\section*{Fluorine atoms ejected while a Ge(100) surface fills: from two sites to many}

A molecule F$_2$ meets an empty site, a dangling bond, and leaves one atom there. The second atom is either captured by another empty site or ejected into the gas. The task is to count the ejected atoms per site while a clean surface fills completely.

\subsection*{1. The rules}

The model surface stands for Ge(100) and has $N\ge 2$ equivalent sites. Each site binds one F atom, and bound atoms stay where they are. Ejected atoms do not return. When $k$ sites are empty, the coverage is $\theta=1-k/N$.

\begin{itemize}
\item An impinging molecule gives one atom to an empty site with probability $s\,k/N=s(1-\theta)$, where $0<s\le 1$. Otherwise the whole molecule leaves, and its atoms are not counted as ejected.
\item After the first atom has bound, the second tries one of the other $N-1$ sites, chosen at random. Of these, $k-1$ are empty, and an empty one captures the atom with probability $c$, where $0<c<1$. The capture probability is therefore
\begin{equation}
p_k=c\,\frac{k-1}{N-1}.
\end{equation}
\item An atom that is not captured is ejected.
\end{itemize}

For $N\to\infty$ at fixed coverage, $p_k$ becomes $c(1-\theta)$. The numbers below use the assumed value $c=0.6$.

\subsection*{2. Two sites}

Two is the smallest number of sites for which a second atom can be captured. Here $p_2=c$ and $p_1=0$.

\textbf{Predict.} If $s$ is halved, does the number of ejected atoms fall, rise or stay the same?

Let $y_k$ be the mean number of atoms still to be ejected when $k$ sites are empty. Considering the next impinging molecule gives
\begin{equation}
y_1=\left(1-\frac{s}{2}\right)y_1+\frac{s}{2},\qquad
y_2=(1-s)\,y_2+s(1-c)(1+y_1).
\end{equation}
The first equation gives $y_1=1$: the last empty site takes one atom, and the partner has nowhere to go. In the second equation $s$ cancels, so $y_2=2(1-c)$. The number ejected per site is
\begin{equation}
e_2=\frac{y_2}{2}=1-c .
\end{equation}

The answer is that it stays the same. What changes is the waiting time. The mean number of impinging molecules needed to fill the pair is $1/s$ for the first reaction, plus $2/s$ with probability $1-c$ for a second one:
\begin{equation}
D_2=\frac{1}{s}+(1-c)\frac{2}{s}=\frac{3-2c}{s}.
\end{equation}
With $c=0.6$, the pair ejects 0.400 atoms per site. Filling it takes 3.60 molecules on average for an assumed $s=0.5$, and 7.20 for an assumed $s=0.25$.

\textbf{Predict.} Can a single filling of the pair eject exactly one atom?

It cannot. With probability $c$ one molecule fills both sites and nothing is ejected. With probability $1-c$ two molecules react, and each ejects one atom. The mean of these outcomes is again $2(1-c)$.

\subsection*{3. Any number of sites}

Let $v_k$ be the probability that the filling passes through the state with $k$ empty sites. Each reaction lowers $k$ by one or by two.

\textbf{Predict.} In how many ways can the filling get past the level $k<N$?

There are two: it visits $k$, or it jumps over $k$ from $k+1$ to $k-1$. These exclude each other, and one of them must happen, so
\begin{equation}
v_N=1,\qquad v_k+p_{k+1}v_{k+1}=1\quad(1\le k\le N-1).
\end{equation}
The probability $s$ does not enter, because unsuccessful molecules leave the state unchanged. This proves independence of $s$ for every $N\ge2$.

Each visited state with $k\ge1$ is left by one reacting molecule. The mean number of reacting molecules is therefore $M=\sum_{k=1}^{N}v_k$. They bring $2M$ atoms, of which $N$ stay, so the number ejected per site is
\begin{equation}
e_N=\frac{2M}{N}-1 .
\end{equation}

Now solve for $v_k$ by repeated substitution:
\begin{equation}
v_k=\sum_{m=0}^{N-k}\left(\frac{-c}{N-1}\right)^{m}k(k+1)\cdots(k+m-1),
\end{equation}
where the empty product at $m=0$ is 1. To sum over $k$, use the telescoping identity
\begin{equation}
k\cdots(k+m-1)=\frac{k\cdots(k+m)-(k-1)\cdots(k+m-1)}{m+1}.
\end{equation}
For given $m$, the index $k$ runs from 1 to $N-m$, and the sum is $(N-m)(N-m+1)\cdots N/(m+1)$. Dividing by $N$ gives the closed form
\begin{equation}
e_N=2\sum_{m=0}^{N-1}\frac{(-c)^m}{m+1}\,A_m-1,\qquad
A_m=\prod_{r=0}^{m-1}\left(1-\frac{r}{N-1}\right).
\end{equation}

\textbf{Try it.} Write out $N=2$ and $N=3$ before reading on.

For $N=2$, $A_0=A_1=1$ and $e_2=1-c$, as before. For $N=3$, the additional factor is $A_2=1/2$, and
\begin{equation}
e_3=1-c+\frac{c^2}{3}.
\end{equation}
The third site thus brings in the first curvature in $c$.

\subsection*{4. The general statement}

For a large, well-mixed surface, let $n$ be the number of impinging molecules per site and $\eta$ the number of ejected atoms per site. Each reacting molecule binds $1+c(1-\theta)$ atoms on average and ejects $1-c(1-\theta)$:
\begin{equation}
\frac{d\theta}{dn}=s(1-\theta)\left[1+c(1-\theta)\right],\qquad
\frac{d\eta}{dn}=s(1-\theta)\left[1-c(1-\theta)\right].
\end{equation}

\textbf{Predict.} Which factors disappear when the second equation is divided by the first?

The common factor $s(1-\theta)$ cancels for $\theta<1$. With $u=1-\theta$, and with full coverage taken as the limit $\theta\to1$,
\begin{equation}
\eta=\int_0^1\frac{1-cu}{1+cu}\,du
=\int_0^1\left(\frac{2}{1+cu}-1\right)du
=\frac{2}{c}\ln(1+c)-1 .
\end{equation}
For $c=0.6$ this is $\eta=0.5667$ ejected atoms per site.

The finite model leads to the same expression. At fixed $m$, $A_m\to1$ as $N\to\infty$. Every term of the sum is bounded in magnitude by $c^m/(m+1)$, and these bounds have a finite sum for $0<c<1$. Tannery's theorem then allows the limit to be taken term by term:
\begin{equation}
\lim_{N\to\infty}e_N
=2\sum_{m=0}^{\infty}\frac{(-c)^m}{m+1}-1
=\frac{2}{c}\ln(1+c)-1 .
\end{equation}

\subsection*{5. Comparing the small model with the large one}

The expansion of the general result begins
\begin{equation}
\eta=1-c+\frac{2c^2}{3}-\cdots .
\end{equation}

\textbf{Predict.} Which part of this expansion does the two-site model reproduce?

It reproduces $1-c$, the constant and the linear term. Since $A_0=A_1=1$ for every $N\ge2$, all sizes share these two terms. The quadratic coefficient is 0 for two sites, $1/3$ for three and $2/3$ in the limit. At finite $N$, $e_N$ is a polynomial in $c$, whereas the expansion of the logarithm does not terminate. The logarithmic formula, as a function of $c$, therefore belongs to the limit $N\to\infty$; independence of $s$ is already complete at $N=2$.

Surfaces with two, three and 10 sites are compared with the limit $N\to\infty$ in the plot of ejected atoms per site against $c$, which holds for any $s$. At small $c$ the curves run together, as the shared terms $1-c$ require. With increasing $c$ the straight line for two sites falls clearly below the others, while the curve for 10 sites stays close to the limit.

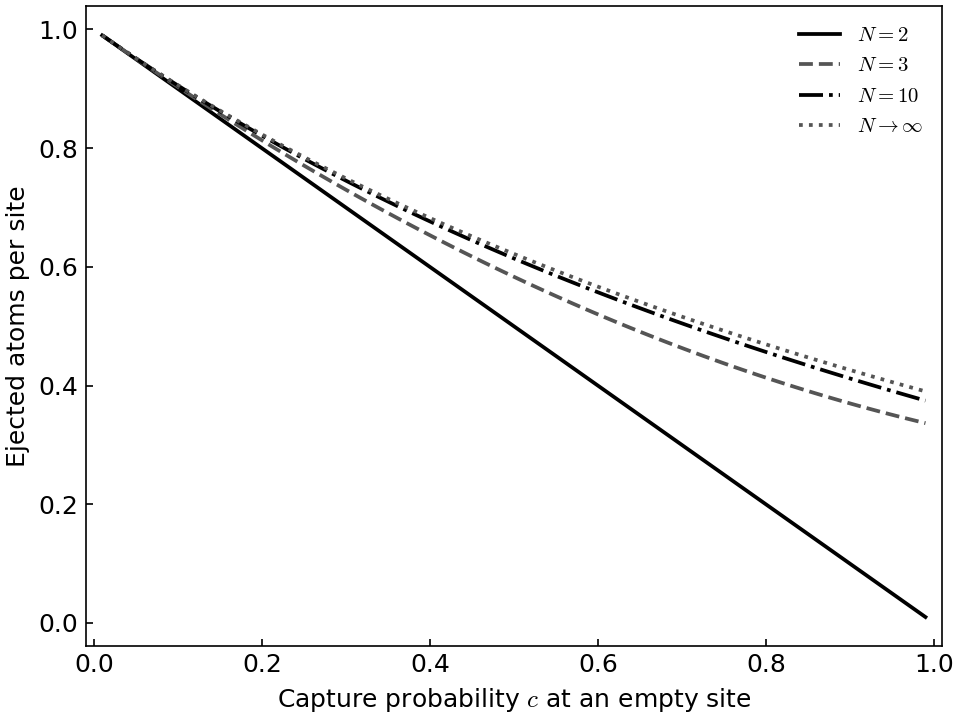

For $c=0.6$ the values are:

\begin{center}
\begin{tabular}{lll}
\hline
Sites $N$ & Ejected per site $e_N$ & Difference $\eta-e_N$ \\
\hline
2 & 0.4000 & 0.167 \\
3 & 0.5200 & 0.0467 \\
4 & 0.5360 & 0.0307 \\
10 & 0.5572 & 0.00947 \\
100 & 0.5658 & 8.34 × 10⁻⁴ \\
$\infty$ & 0.5667 & 0 \\
\hline
\end{tabular}
\end{center}

The tabulated values rise with $N$ and stay below the limit.

\textbf{Predict.} For large $N$, what happens to the difference when $N-1$ is doubled?

The closed form answers this. Extend the sum to all $m$; this changes nothing, because $A_m$ contains a zero factor for $m\ge N$. Then
\begin{equation}
(N-1)(\eta-e_N)=2\sum_{m=0}^{\infty}\frac{(-c)^m}{m+1}\,(N-1)(1-A_m).
\end{equation}
At fixed $m$, expanding the product gives $(N-1)(1-A_m)\to m(m-1)/2$. The same quantity is an upper bound: for $m\le N$ this follows from $1-\prod(1-x_r)\le\sum x_r$ with $0\le x_r\le1$, and for $m>N$ from $A_m=0$ and $m(m-1)/2\ge N-1$. Tannery's theorem applies again. Writing
\begin{equation}
\frac{m(m-1)}{m+1}=m-2+\frac{2}{m+1}
\end{equation}
and summing the three series gives
\begin{equation}
\lim_{N\to\infty}(N-1)(\eta-e_N)
=\frac{2}{c}\ln(1+c)-\frac{2+3c}{(1+c)^2}.
\end{equation}
For $c=0.6$ the right-hand side is 0.0823. It is nonzero, so doubling $N-1$ halves the difference to leading order. The row for $N=100$ gives $(N-1)(\eta-e_N)=0.0826$.

\subsection*{6. Check your understanding}

\textbf{Question.} How many F$_2$ molecules must react per site on the large surface, and why is the number greater than one half?

\textbf{Answer.} Atom balance gives $(1+\eta)/2=\ln(1+c)/c$, which is 0.783 for $c=0.6$. One half would suffice if both atoms of every reacting molecule stayed. Each ejected atom adds another half molecule to the requirement.